# Current along the cathode of a 20° wedge cell with a cobalt bath

## Problem

Two plane electrodes lie along two half-planes that would meet in a line, the apex. They face each other at an angle $\beta$ = 20°. The bath fills the wedge between them from the radius $r_1$ = 5 mm to the radius $r_2$ = 50 mm, both measured from the apex. Insulating walls close the cell along the two circular arcs $r=r_1$ and $r=r_2$, and two flat insulating plates close it at top and bottom. The cell measures $w$ = 30 mm along the apex direction.

A total current $I$ = 270 mA flows for $t$ = 600 s. The bath is a model cobalt bath with an assumed uniform conductivity $\kappa$ = 8 S/m. Cobalt deposits from divalent ions, with an assumed current efficiency $\eta$ = 0.9 at every point of the cathode. The mass of a cobalt atom is $m_{\rm Co}$ = 58.933 amu.

I want the primary distribution. This means that the solution next to each electrode is an equipotential, and that the current in the bath is ohmic. I also keep the geometry fixed while the deposit grows.

1. Derive the local current density $i(r)$ on the cathode and its ratio to the mean.
2. Find the resistance of the bath and the ohmic voltage across it.
3. Find the current density at both ends of the cathode, and the radius at which it equals the mean.
4. Find the stretch of cathode on which the density lies between 10 and 30 mA/cm², and its share of the current.
5. The plated cathode is to be cut across its length into three strips that carry equal masses of cobalt. Find the cuts, and the deposited mass per area at the two ends of the cathode.
6. Find the heat released in the bath, in total and per volume at the two arcs.
7. With plate length, width, angle, bath and current kept, move the plates away from the apex until the density at the inner end is 2 times that at the outer end. Find the new radii and the new voltage.

## Solution

### Conventions

I use cylindrical coordinates $(r,\theta,z)$ with the $z$ axis on the apex line. The cathode is the plane $\theta=0$ and the anode the plane $\theta=\beta$. Angles in formulas are in radians, so $\beta$ = 0.349 rad.

The potential $\phi$ is that of the solution. I set $\phi=0$ next to the cathode and $\phi=V$ next to the anode, with $V>0$. Thus $V$ is the ohmic voltage of the bath alone and leaves out the potential steps at the two interfaces. I count $i(r)$ as positive when current enters the cathode.

### 1. The current law

In a bath of uniform conductivity without concentration gradients, Ohm's law reads $\mathbf j=-\kappa\nabla\phi$. Steady charge conservation, $\nabla\cdot\mathbf j=0$, then gives Laplace's equation:

$$
\frac{1}{r}\frac{\partial}{\partial r}\left(r\frac{\partial\phi}{\partial r}\right)+\frac{1}{r^2}\frac{\partial^2\phi}{\partial\theta^2}+\frac{\partial^2\phi}{\partial z^2}=0 .
$$

The boundary conditions are

- $\phi=0$ at $\theta=0$ and $\phi=V$ at $\theta=\beta$;
- $\partial\phi/\partial r=0$ on the arcs $r=r_1$ and $r=r_2$;
- $\partial\phi/\partial z=0$ on the top and bottom plates.

I try a potential that depends on $\theta$ alone. Laplace's equation reduces to $\phi''(\theta)=0$, so $\phi$ is linear in $\theta$, and the two electrode conditions fix it:

$$
\phi=\frac{V\theta}{\beta}.
$$

It has no slope along $r$ or $z$, so it meets the conditions on all the insulating walls as well.

I still have to show that no other potential does the same. Let $D$ be the difference of two solutions that are regular enough for Green's identity. Then $D$ obeys Laplace's equation, vanishes on both electrodes and has zero normal slope on the insulators. Green's identity gives

$$
\int|\nabla D|^2\,dv=\oint D\,\frac{\partial D}{\partial n}\,dA=0,
$$

because one factor of the surface integrand is zero on every part of the boundary. Hence $\nabla D=0$ throughout the bath, $D$ is constant, and its value on the electrodes makes it zero. The trial potential is the solution.

The current has a $\theta$ component alone:

$$
j_\theta=-\frac{\kappa}{r}\frac{\partial\phi}{\partial\theta}=-\frac{\kappa V}{\beta r}.
$$

The minus sign says that current runs from the anode at $\theta=\beta$ towards the cathode at $\theta=0$. With my sign convention for the cathode,

$$
\boxed{\,i(r)=\frac{\kappa V}{\beta r}\,}
$$

The current lines are arcs of length $\beta r$ about the apex. Each arc spans the same voltage $V$, so the field along it is $V/(\beta r)$. Since $j_\theta$ does not depend on $\theta$, the anode has the same distribution as the cathode.

The total current follows by integration over the cathode:

$$
I=w\int_{r_1}^{r_2}\frac{\kappa V}{\beta r}\,dr=\frac{\kappa V w}{\beta}\ln\frac{r_2}{r_1}.
$$

The cathode area is $A=w(r_2-r_1)$, so the mean density is

$$
i_{\rm avg}=\frac{I}{A}=\frac{\kappa V}{\beta}\,\frac{\ln(r_2/r_1)}{r_2-r_1}.
$$

Division of the local density by the mean gives

$$
\boxed{\,\frac{i(r)}{i_{\rm avg}}=\frac{r_2-r_1}{r\,\ln(r_2/r_1)}\,}
$$

Here $\kappa$, $V$ and $\beta$ have cancelled. Since the current is given, the handiest form for the numbers is

$$
i(r)=\frac{I}{w\,r\,\ln(r_2/r_1)} .
$$

At fixed $I$ the densities therefore depend neither on the assumed conductivity nor on the angle. At fixed $V$ they are proportional to $\kappa/\beta$.

### 2. Resistance and voltage

The relation between $I$ and $V$ gives the bath resistance

$$
R_{\rm b}=\frac{V}{I}=\frac{\beta}{\kappa w\ln(r_2/r_1)} .
$$

The unit of $\kappa w$ is S/m × m = S, and its inverse is the ohm, as it should be. The logarithm is $\ln(r_2/r_1)$ = 2.303. I insert the data:

$R_{\rm b}$ = 0.349 / (8 S/m × 0.0300 m × 2.303) = 0.632 Ω.

The voltage is

$V = I R_{\rm b}$ = 0.270 A × 0.632 Ω = 0.171 V.

Both values rest on the assumed conductivity and belong to the model bath.

### 3. The ends of the cathode and the mean

The plate is $L=r_2-r_1$ = 45 mm long, so its area is $A$ = 13.5 cm². The mean density is

$i_{\rm avg}$ = 270 mA / 13.5 cm² = 20 mA/cm².

At the inner end,

$i(r_1)$ = 270 mA / (3 cm × 0.500 cm × 2.303) = 78.2 mA/cm².

At the outer end,

$i(r_2)$ = 270 mA / (3 cm × 5 cm × 2.303) = 7.82 mA/cm².

Their ratio is $r_2/r_1$ = 10, as the inverse-distance law demands.

The local density equals the mean at the radius

$$
r_{\rm m}=\frac{r_2-r_1}{\ln(r_2/r_1)},
$$

which is the logarithmic mean of the two radii. Here $r_{\rm m}$ = 45 mm / 2.303 = 19.5 mm.

The part of the plate inside $r_{\rm m}$ runs above the mean density. Its share of the area is

$$
\frac{r_{\rm m}-r_1}{r_2-r_1},
$$

or 32.3 %. Its share of the current is

$$
\frac{\ln(r_{\rm m}/r_1)}{\ln(r_2/r_1)},
$$

or 59.2 %. So less than half of the plate takes more than half of the current.

### 4. The stretch within a window of densities

I solve the current law for the radius:

$$
r(i)=\frac{I}{w\,i\,\ln(r_2/r_1)} .
$$

The upper density $i_{\rm hi}$ = 30 mA/cm² belongs to the smaller radius:

$r_a$ = 270 mA / (3 cm × 30 mA/cm² × 2.303) = 1.30 cm = 13.0 mm.

The lower density $i_{\rm lo}$ = 10 mA/cm² belongs to

$r_b$ = 270 mA / (3 cm × 10 mA/cm² × 2.303) = 3.91 cm = 39.1 mm.

Both radii lie on the plate. The stretch is 26.1 mm long.

For its share of the current I integrate $i(r)$ from $r_a$ to $r_b$ and use $r_b/r_a=i_{\rm hi}/i_{\rm lo}$:

$$
\frac{I_{ab}}{I}=\frac{\ln(r_b/r_a)}{\ln(r_2/r_1)}=\frac{\ln(i_{\rm hi}/i_{\rm lo})}{\ln(r_2/r_1)} .
$$

This is 47.7 %. The share depends on the ratio of the two densities and not on their separate values, as long as the whole window lies on the plate.

### 5. Three strips with equal masses of cobalt

Each deposited atom takes two electrons. With elementary charge $e$ and uniform efficiency $\eta$, Faraday's law gives the deposited mass per area

$$
g(r)=\frac{\eta\,m_{\rm Co}\,t}{2e}\,i(r).
$$

The mass is thus distributed like the current, and strips of equal mass are strips of equal current. The current between two radii is proportional to the logarithm of their ratio. I therefore divide $\ln(r_2/r_1)$ into three equal parts, which makes the borders a geometric sequence:

$$
\rho_k=r_1q^k,\qquad q=\left(\frac{r_2}{r_1}\right)^{1/3},\qquad k=0,1,2,3 .
$$

The factor is $q$ = 2.154. The cuts lie at 10.8 mm and 23.2 mm from the apex.

The total mass of cobalt is

$$
M=\frac{\eta\,m_{\rm Co}\,I\,t}{2e}.
$$

The charge is $It$ = 0.270 A × 600 s = 162 C, and $M$ = 44.5 mg. Each strip holds a third of it, 14.8 mg. The mean density on a strip is its current $I/3$ divided by its area, and its mean mass per area is $M/3$ divided by the same area:

| Strip | From (mm) | To (mm) | Length (mm) | Mean density (mA/cm²) | Mean cobalt mass (mg/cm²) |
|---|---|---|---|---|---|
| inner | 5 | 10.8 | 5.77 | 52.0 | 8.57 |
| middle | 10.8 | 23.2 | 12.4 | 24.1 | 3.98 |
| outer | 23.2 | 50 | 26.8 | 11.2 | 1.85 |

From each strip to the next, the length grows by the factor $q$ and the mean density falls by the same factor.

At the ends of the cathode the local values are

- $g(r_1)$ = 12.9 mg/cm²;
- $g(r_2)$ = 1.29 mg/cm².

These masses rest on the assumed efficiency and are proportional to it. The positions of the cuts need the efficiency to be uniform, but they do not depend on its value.

### 6. Heat in the bath

The ohmic heat released per volume and time is

$$
p=\frac{j_\theta^2}{\kappa}=\frac{\kappa V^2}{\beta^2r^2}.
$$

It falls with the square of the radius. At the inner arc it is 76.4 mW/cm³, and at the outer arc 0.764 mW/cm³.

I integrate over the wedge with the volume element $r\,dr\,d\theta\,dz$:

$$
P=w\int_0^\beta\!\!\int_{r_1}^{r_2}\frac{\kappa V^2}{\beta^2r^2}\,r\,dr\,d\theta
=\frac{\kappa V^2w}{\beta}\ln\frac{r_2}{r_1}=IV .
$$

This agrees with the electrical power, as energy conservation requires. The number is

$P$ = 270 mA × 0.171 V = 46.0 mW.

### 7. A more even cathode

Let the shifted plates run from $r_1'$ to $r_2'=r_1'+L$. The ratio of the end densities is to be $Q=r_2'/r_1'$ = 2, so

$$
r_1'=\frac{L}{Q-1},\qquad r_2'=\frac{QL}{Q-1}.
$$

The new radii are $r_1'$ = 45 mm and $r_2'$ = 90 mm.

The plate area and the current are unchanged, and so is the mean density. I put $r_1'$ and $r_2'$ into the normalised law and find

$$
i(r_1')=i_{\rm avg}\,\frac{Q-1}{\ln Q},\qquad
i(r_2')=i_{\rm avg}\,\frac{Q-1}{Q\ln Q}.
$$

The end densities become 28.9 mA/cm² and 14.4 mA/cm².

Moving the plates away from the apex changes the current density along the cathode as plotted here against the distance from its inner end, with $I$ = 270 mA, $w$ = 30 mm and $L$ = 45 mm held fixed. The steep rise towards the inner end gives way to a gentle slope about the common mean of 20 mA/cm².

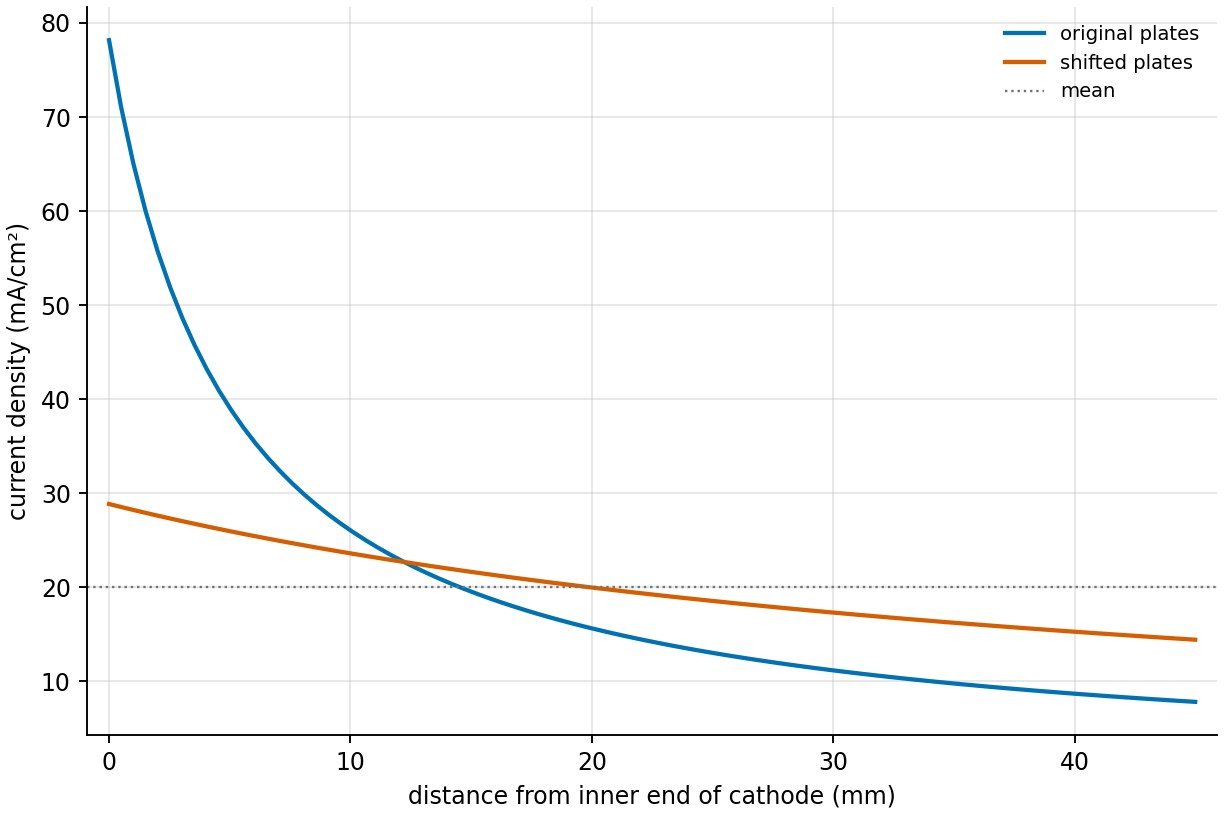

The evenness has a price in voltage. At the same current, angle, width and conductivity, the ohmic voltage is inversely proportional to the logarithm of the radius ratio:

$$
\frac{V'}{V}=\frac{\ln(r_2/r_1)}{\ln Q}.
$$

This factor is 3.32, so $V'$ = 0.567 V. The total ohmic heat $IV'$ rises by the same factor, to 153 mW.

A smaller angle can win this voltage back. At fixed radii and current, $V'$ is proportional to $\beta$, while the densities do not depend on it. To return to the original 0.171 V, I would close the shifted wedge to

$$
\beta'=\beta\,\frac{\ln Q}{\ln(r_2/r_1)},
$$

which is 6.02°.

## Results

| Quantity | Value |
|---|---|
| Bath resistance | 0.632 Ω |
| Ohmic voltage | 0.171 V |
| Mean current density | 20 mA/cm² |
| Density at the inner end | 78.2 mA/cm² |
| Density at the outer end | 7.82 mA/cm² |
| Radius of mean density | 19.5 mm |
| Stretch within the window | 13.0 to 39.1 mm |
| Cuts for equal cobalt masses | 10.8 and 23.2 mm |
| Ohmic heat | 46.0 mW |
| Shifted plates | 45 to 90 mm |
| Voltage with shifted plates at 20° | 0.567 V |